# Skimmed beam intensity in the quitting-surface model: limits and scaling

A CO2 jet expands from a nozzle and passes a microskimmer whose round opening is 20 µm wide. How much of the axial intensity survives, and which parameter controls the loss? Cover the text below each **Predict** until you have an answer.

## 1. Premises and symbols

- The gas flows radially from a point source at $x=0$ and collides until it reaches a sphere of radius $x_q$, the quitting surface. Beyond it there are no collisions, condensation or scattering from background gas or skimmer walls.
- On that surface the velocities are Maxwellian about a radial drift $u$, with one temperature $T_q$. The speed ratio is $S=u/\sqrt{2k_BT_q/m}$, and $S\gg1$.
- The skimmer, of radius $r$, sits at $x_s>x_q$. A point detector sits on the axis at $x_d>x_s$. All angles to the axis are small, so $r\ll x_d-x_s$.
- Intensity $I$ means molecules per second and steradian. Without a skimmer it is
$$I_0=\frac{\kappa\dot N}{\pi},$$
where $\dot N$ is the total flow. A cosine emitter has $\kappa=1$, because $\int\cos\theta\,d\Omega=\pi$ over a hemisphere.

Results are of leading order in $1/S$ unless a correction is written out.

## 2. Dimensional analysis

**Predict.** How many dimensionless groups can $I/I_0$ depend on?

The lengths $r,x_q,x_s,x_d$ give three ratios, and $S$ is a fourth number:
$$\frac{I}{I_0}=F\!\left(\frac r{x_q},\frac{x_s}{x_d},\frac{x_q}{x_d},S\right).$$
The mechanics now reduces these four to one.

A molecule leaves the quitting surface at transverse position $x_q\mathbf n$, where $\mathbf n$ is the small radial angle. Its thermal transverse velocity is $\mathbf w$, so its direction is $\mathbf n+\mathbf w/u$. Trace its straight path back to the plane $x=0$. It crosses at
$$\mathbf b=x_q\mathbf n-x_q\left(\mathbf n+\frac{\mathbf w}{u}\right)=-\frac{x_q\mathbf w}{u}.$$
The weight $e^{-S^2w^2/u^2}$ becomes a Gaussian virtual source,
$$g(b)=\frac{S^2}{\pi x_q^2}\,e^{-S^2b^2/x_q^2},$$
with 1/e radius $x_q/S$. Near the axis, each of its points emits equally in all directions.

From the detector, a ray grazing the skimmer edge meets the source plane at $b_m=r\,x_d/(x_d-x_s)$. The visible fraction is $\int_0^{b_m}2\pi b\,g\,db$, hence
$$\boxed{\frac{I}{I_0}=1-e^{-\Lambda^2},\qquad \Lambda=\frac{S\,r}{x_q}\,\frac{x_d}{x_d-x_s}}$$

The ratio $x_q/x_d$ has dropped out, and the other three groups enter through $\Lambda$ alone.

## 3. Skimmer radius

**Predict.** If you halve the radius of a very small skimmer, what happens to the axial intensity?

For $\Lambda\ll1$,
$$\frac I{I_0}=\Lambda^2-\frac{\Lambda^4}{2}+\dots$$
The leading term is proportional to $r^2$, so the intensity falls to a quarter. The relative correction is $-\Lambda^2/2$: the edge of the visible disc is dimmer than its centre.

For $\Lambda\gg1$ the whole virtual source is visible. The deficit $1-I/I_0=e^{-\Lambda^2}$ is smaller than any power of $1/\Lambda$.

The two leading forms, $\Lambda^2$ and 1, meet at $\Lambda=1$, which means
$$r_c=\frac{x_q}{S}\left(1-\frac{x_s}{x_d}\right).$$
There $I/I_0=1-1/e$. Half the ideal intensity needs $r=\sqrt{\ln2}\,r_c$, and a deficit of 1/100 needs $r=\sqrt{\ln100}\,r_c$.

## 4. Distances and speed ratio

**Predict.** With $r$, $x_q$, $S$ and $x_d$ fixed, does moving the skimmer toward the detector raise or lower the intensity?

Put $\xi=x_s/x_d$. Then $\Lambda^2=(Sr/x_q)^2(1-\xi)^{-2}$, which rises with $\xi$: a closer opening looks wider.

- **Distant detector, $\xi\ll1$:** $\Lambda^2=(Sr/x_q)^2(1+2\xi+\dots)$. The skimmer position enters as a correction.
- **Skimmer near the detector:** $\Lambda$ grows as $1/(x_d-x_s)$. If $Sr/x_q<1$, the crossover $\Lambda=1$ lies at the gap $x_d-x_s=(Sr/x_q)\,x_d$.

At fixed skimmer geometry, $x_q$ and $S$ enter as $x_q/S$. A large $x_q/S$ gives $I\propto(S/x_q)^2$, and a small one gives $I\to I_0$. The crossover is at $x_q/S=b_m$.

**Finite $S$.** So far every molecule had speed $u$. For speed $zu$ the back-traced offset is $-x_q\mathbf w/(zu)$, so $\Lambda$ becomes $\Lambda z$. The flux through the quitting surface carries the weight $z\,e^{-S^2(z-1)^2}$. For a narrow skimmer, whose accepted rays stay near the axis,
$$\frac{I}{I_0}=\frac{S}{\sqrt\pi}\int_0^\infty z\,e^{-S^2(z-1)^2}\left(1-e^{-\Lambda^2z^2}\right)dz.$$
Expand in $\Lambda$. The first term contains the Gaussian mean of $z^3$, which is $1+3/(2S^2)$ apart from an exponentially small tail. Thus
$$\frac I{I_0}=\Lambda^2\left(1+\frac{3}{2S^2}-\frac{\Lambda^2}{2}+\dots\right).$$

**Predict.** Does the factor $z^3$ widen or narrow the speed distribution of the detected flux?

The logarithm of $z^3e^{-S^2(z-1)^2}$ has curvature $-(2S^2+3)$ at its peak, to the order needed. The cubic term shifts both half-height points equally and leaves their separation unchanged at first order. The full width at half maximum is therefore
$$\frac{\Delta v}{u}=\frac{2\sqrt{\ln2}}{S}\left(1-\frac{3}{4S^2}+\dots\right).$$
The factor narrows it slightly, and the leading width is $2\sqrt{\ln 2}/S$.

The drift follows from enthalpy conservation at constant heat-capacity ratio $\gamma$, with source temperature $T_0$:
$$u=\sqrt{\frac{2\gamma}{\gamma-1}\frac{k_BT_0}{m}}\left(1+\frac{\gamma}{(\gamma-1)S^2}\right)^{-1/2}.$$
Its leading relative correction is $-\gamma/[2(\gamma-1)S^2]$.

## 5. Source density

Raising the source density $n_0$ increases the flow. It also moves the quitting surface outward and cools the beam.

**Predict.** Through a very small skimmer, does more gas give more intensity?

Fix the nozzle diameter $d$ and $T_0$. Assume choked flow, $\dot N\propto n_0$, constant $\kappa$, a constant collision cross-section $\sigma$ and $x_q\gg d$.

1. With $u$ nearly constant, $n\propto n_0(d/x)^2$. Isentropic cooling, $T\propto n^{\gamma-1}$ along the flow, gives $S\propto(x/d)^{\gamma-1}$.
2. The number of collisions still to come beyond $x$ scales as
$$\int_x^\infty\frac{n\sigma}{S}\,dx'\propto n_0\sigma d\left(\frac xd\right)^{-\gamma}.$$
3. Place the quitting surface where this number has a fixed value. Then
$$\frac{x_q}{d}\propto(n_0\sigma d)^{1/\gamma},\qquad S\propto(n_0\sigma d)^{(\gamma-1)/\gamma}.$$
4. Therefore $\Lambda^2\propto n_0^{-p}$ with $p=4/\gamma-2$.

A wide skimmer gives $I\propto n_0$. A narrow one gives $I\propto n_0\Lambda^2\propto n_0^{1-p}$. The values of $\kappa$ in this table are assumed parameters of the model.

| $\gamma$ | $\kappa$ | $p$ | $1-p$ |
|---|---|---|---|
| 5/3 | 2.0 | 2/5 | 3/5 |
| 7/5 | 1.4 | 6/7 | 1/7 |
| 9/7 | 1.1 | 10/9 | −1/9 |

The last exponent is negative: more gas then gives less skimmed intensity. The sign changes at $p=1$, that is, at $\gamma=4/3$.

For $p>1$ the intensity rises at low density and falls at high density, so it has a maximum. Write $t=\Lambda^2$ and differentiate $n_0(1-e^{-t})$, using $dt/dn_0=-pt/n_0$:
$$e^{t}-1=p\,t.$$
The left side is convex and starts with slope 1, so one positive root $t_*$ exists for $p>1$ and none for $p\le1$. Close to $p=1$,
$$t_*=2(p-1)-\tfrac43(p-1)^2+\dots$$
For $\gamma=9/7$ the root is $t_*=$ 0.207.

The skimmed intensity $I$, divided by the ideal intensity at the density $n_c$ where $\Lambda=1$, is plotted against $n_0/n_c$ for the three values of $\gamma$ in the table, with $d$, $T_0$ and the skimmer geometry held fixed. Each $\gamma$ has its own $n_c$. The curves for $\gamma=5/3$ and $7/5$ keep rising, while the one for $\gamma=9/7$ peaks at $n_0/n_c=$ 4.12 and then falls slowly.

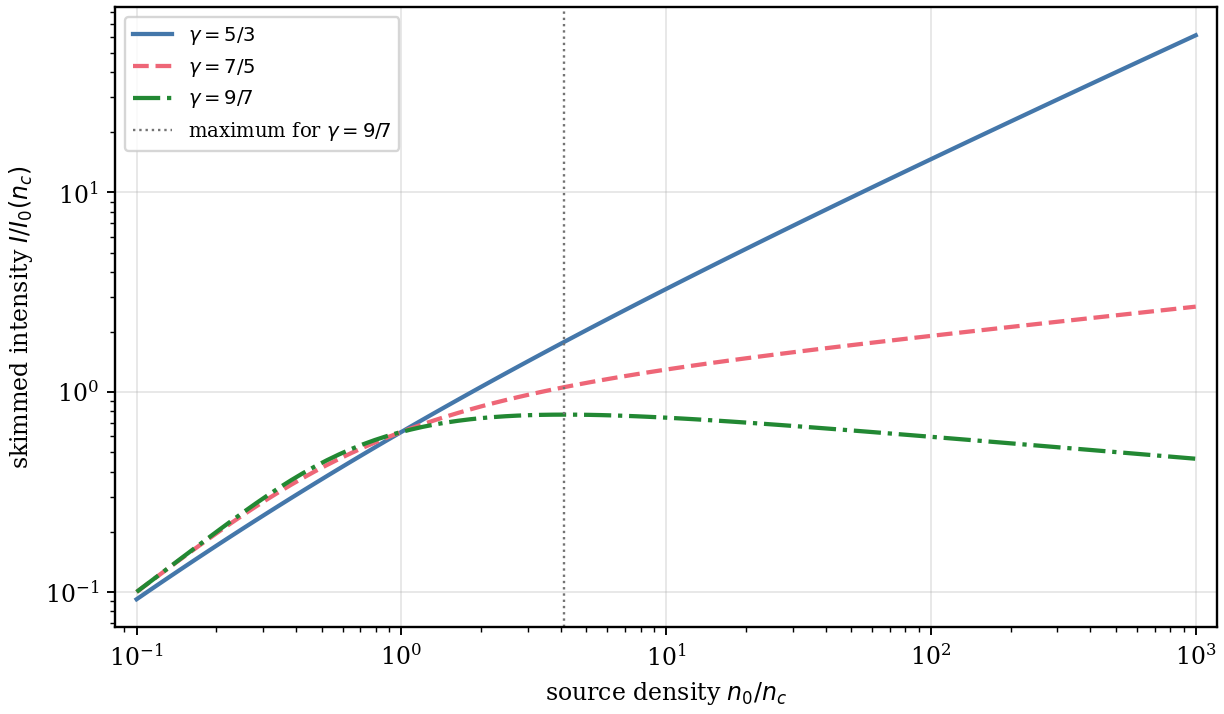

## 6. The 20-micrometre microskimmer

The opening width is a diameter, so $r=$ 10 µm. The source is at 300 K, the flow is 10¹⁸ s⁻¹, and the molecular mass is 44 amu. The skimmer is at 5 mm and the detector at 500 mm.

Assumed model parameters are $x_q=$ 0.5 mm, $S=$ 8 and 7 active degrees of freedom. The last gives $\gamma=9/7$, and the table above then supplies $\kappa$. All results below belong to this model system.

**Predict.** Compare $r$ with $x_q/S$. Is the skimmer narrow or wide?

| Quantity | Value |
|---|---|
| Virtual-source radius $x_q/S$ | 62.5 µm |
| Crossover radius $r_c$ | 61.9 µm |
| Radius for half intensity | 51.5 µm |
| Radius for a deficit of 1/100 | 133 µm |
| $\Lambda^2$ | 0.0261 |
| $I/I_0$ from the boxed formula | 0.0258 |
| Ideal intensity $I_0$ | 3.50 × 10¹⁷ s⁻¹ sr⁻¹ |
| Skimmed intensity $I$ | 9.03 × 10¹⁵ s⁻¹ sr⁻¹ |
| Flux at the detector, $I/x_d^2$ | 3.61 × 10¹⁶ m⁻² s⁻¹ |

The skimmer is narrow: $r<r_c$. The visible source spot is set by the opening, and reducing it costs intensity nearly as $r^2$.

The relative corrections to $I/I_0=(Sr/x_q)^2$ are:

- skimmer position, $2\xi$: 2 percent;
- source curvature, $-\Lambda^2/2$: −1.31 percent;
- speed averaging, $3/(2S^2)$: 2.34 percent.

With all the other distances fixed, the skimmer would have to stand 80 mm from the detector to reach $\Lambda=1$.

Energy conservation gives $T_q=$ 19.7 K and $u=$ 690 m/s. The speed width, including its $1/S^2$ correction, is 142 m/s, or 20.6 percent of $u$.

**Predict.** Should the source density be raised or lowered to increase $I$?

Here $\Lambda^2<t_*$, so the source is on the dense side of the maximum. The scaling of Section 5 places the optimum at 0.155 times the present density, where $x_q=$ 0.117 mm and $S=$ 5.29. The intensity there is 1.13 times the present one. Less gas gives a brighter skimmed beam, because the virtual source shrinks enough to outweigh the smaller flow.